Appendix: Slope and kinks of an Ellingham line

1. Reaction, conventions and premises

An Ellingham line is the standard Gibbs energy of oxidation ΔG° plotted against temperature T. For a metal M and its oxide M_xO_y the reaction is written for one mole of oxygen:

(2x/y) M + O₂ = (2/y) M_xO_y   (1)

Both sides hold 2x/y moles of M atoms and 2 moles of O atoms. Every quantity marked with Δ refers to reaction (1) as written, products minus reactants, and is therefore counted per mole of O₂.

Lower-case g, h, s and c denote the molar Gibbs energy, enthalpy, entropy and heat capacity at the standard pressure p° = 1 bar. For the metal they are counted per mole of M atoms, for the oxide per mole of formula units M_xO_y, and for oxygen per mole of O₂.

The premises are:

(a) Metal and oxide are pure, and each is taken in the phase that is stable at p° and T.
(b) Oxygen and the metal vapour are ideal gases, with standard states at p°.
(c) A phase change at the temperature T_t is of first order. It leads on heating from phase α to phase β, with molar latent heat L = h_β − h_α, which is not zero. The boiling temperature is the one at which the vapour pressure of the liquid equals p°.
(d) Metal and oxide do not change phase at the same temperature.
(e) The Gibbs energy of each phase is a smooth function of T that can be continued through T_t.

2. The slope

From the definition of Δ,

ΔG° = (2/y) g_ox − (2x/y) g_M − g_O₂   (2)

For a pure phase dg = −s dT + v dp, where v is the molar volume. The standard pressure is the same at all temperatures, so dp = 0 along the line and dg/dT = −s. Differentiating (2) term by term gives

dΔG°/dT = −ΔS°,   ΔS° = (2/y) s_ox − (2x/y) s_M − s_O₂   (3)

The slope of the line is thus minus the standard reaction entropy.

At constant pressure ds/dT = c/T. A second differentiation therefore gives

d²ΔG°/dT² = −ΔC°/T,   ΔC° = (2/y) c_ox − (2x/y) c_M − c_O₂   (4)

Between phase changes the line is straight if ΔC° = 0 there.

3. The entropy step at a phase change

At T_t and p° the two phases coexist, so their molar Gibbs energies are equal:

g_α(T_t) = g_β(T_t)   (5)

Inserting g = h − Ts gives h_β − h_α = T_t (s_β − s_α), and hence

s_β − s_α = L/T_t   (6)

The sign of L follows from stability. The difference g_β − g_α vanishes at T_t and is negative just above it, where β is stable. Its derivative at T_t, which is −(s_β − s_α) = −L/T_t, therefore cannot be positive. Since L is not zero, L > 0.

4. The kink when the metal changes phase

By (5), g_M has the same value on both sides of T_t. The other two terms of (2) are smooth there by premise (d). Hence ΔG° is continuous: the line has no jump.

The metal's entropy rises by L/T_t. It enters ΔS° with the factor −2x/y because the metal is a reactant, so ΔS° falls by (2x/y) L/T_t. The slope is −ΔS°, and therefore

(slope above T_t) − (slope below T_t) = +(2x/y) L/T_t   (7)

This holds for melting and for boiling, each with its own L and T_t. A line that already rises with temperature becomes steeper.

5. The kink when the oxide changes phase

Let the oxide pass from α to β without changing its composition, with L now counted per mole of M_xO_y. Equation (5) again makes ΔG° continuous. The oxide is a product, so its entropy step enters ΔS° with the factor +2/y, and

(slope above T_t) − (slope below T_t) = −(2/y) L/T_t   (8)

If the slope is positive on both sides of T_t, the line becomes flatter.

6. The line beyond a kink

Let ΔG°_α be the line calculated with the metal in phase α and continued above T_t, and ΔG°_β the line with the metal in phase β. The oxide and oxygen terms cancel in their difference:

ΔG°_β − ΔG°_α = (2x/y)(g_α − g_β)   (9)

The function g_α − g_β is zero at T_t by (5). Its first derivative is s_β − s_α, which equals L/T_t at T_t, and its second derivative is (c_β − c_α)/T. If the two phases have equal heat capacities, the second derivative vanishes and the first keeps its value L/T_t. Integration from T_t then gives

ΔG°_β − ΔG°_α = (2x/y) L (T/T_t − 1)   (10)

The factor multiplying T is the slope change (7). The constant term, −(2x/y) L, is the change of the reaction enthalpy: the enthalpy of a reactant has risen by L per mole. The two contributions cancel at T_t, which is the continuity found in section 4.

7. The oxygen pressure read from the line

Let metal, oxide and oxygen be in equilibrium, with metal and oxide at unit activity. For the metal vapour this means a partial pressure p°. The chemical potential of oxygen at partial pressure p is g_O₂ + RT ln(p/p°), where R is the gas constant. Equilibrium of reaction (1) requires

(2/y) g_ox − (2x/y) g_M − g_O₂ − RT ln(p/p°) = 0

The first three terms are ΔG°, so

p/p° = exp[ΔG°/(RT)]   (11)

An upward shift of the line at fixed T raises the equilibrium oxygen pressure.

8. Numerical illustration: a model of the Mg/MgO line

Take a model metal M with the monoxide MO, as in the pair Mg/MgO. Then x = y = 1 and reaction (1) becomes 2 M + O₂ = 2 MO. All thermal parameters are assumed, so the results belong to the model and are not data for magnesium. The assumptions are:

Melting of the metal: T_m = 900 K, L_m = 9 kJ per mole of M.
Boiling of the metal: T_b = 1400 K, L_b = 130 kJ per mole of M.
Line for the solid metal: ΔG° = −B + σ₁T, with B = 1200 kJ/mol and σ₁ = 210 J/(mol K).
Heat capacities: ΔC° = 0 on the solid branch, and equal heat capacities for solid, liquid and gaseous M.
Oxide: solid over the whole range considered.

By (4) the line then consists of three straight segments. Equation (7), with 2x/y = 2, gives the slope changes:

At melting: 2L_m/T_m = 20 J/(mol K).
At boiling: 2L_b/T_b = 186 J/(mol K).

The boiling kink is 9.29 times the melting kink. The slopes of the segments are:

Solid metal: σ₁ = 210 J/(mol K).
Liquid metal: σ₂ = σ₁ + 2L_m/T_m = 230 J/(mol K).
Metal vapour: σ₃ = σ₂ + 2L_b/T_b = 416 J/(mol K).

ΔG° of the model is plotted against T, together with the continued line for the solid metal, for B = 1200 kJ/mol, σ₁ = 210 J/(mol K), L_m = 9 kJ/mol and L_b = 130 kJ/mol. The line has no jump; it bends slightly upward at T_m = 900 K and much more strongly at T_b = 1400 K. Above T_m it lies above the continued solid line, and beyond T_b the gap widens quickly.

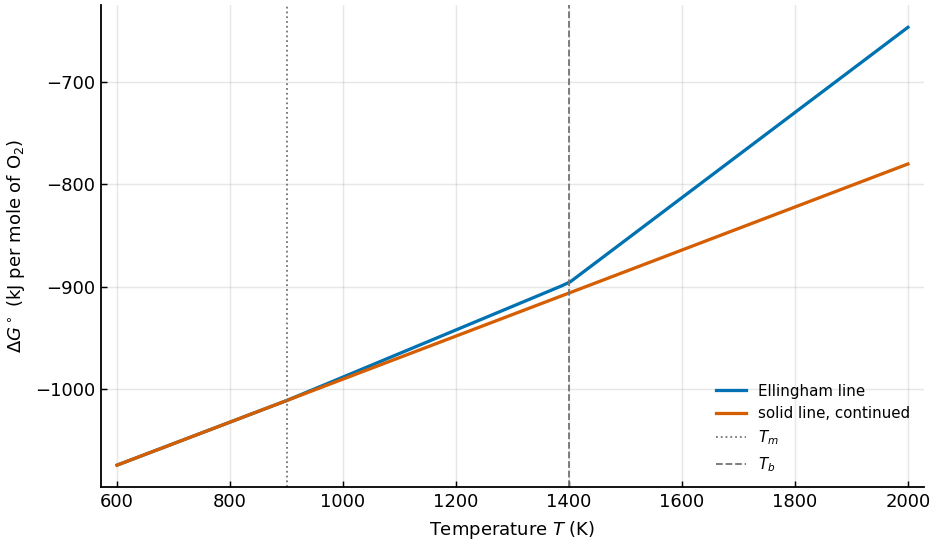

Now evaluate the line at T = 1700 K, above the boiling temperature. Applying (10) once for melting and once for boiling gives

ΔG° = −B + σ₁T + 2L_m(T/T_m − 1) + 2L_b(T/T_b − 1)

The terms are:

Continued solid line, −B + σ₁T: −843.0 kJ/mol.
Shift due to melting: 16 kJ/mol.
Shift due to boiling: 55.7 kJ/mol.
Sum: ΔG° = −771.3 kJ/mol.

With this sum, (11) gives p/p° = 2.00 × 10⁻²⁴. This is the oxygen pressure in equilibrium with solid MO and metal vapour at partial pressure p°. The continued solid line would give p/p° = 1.25 × 10⁻²⁶. The two kinks together raise the equilibrium oxygen pressure of the model by a factor of 160.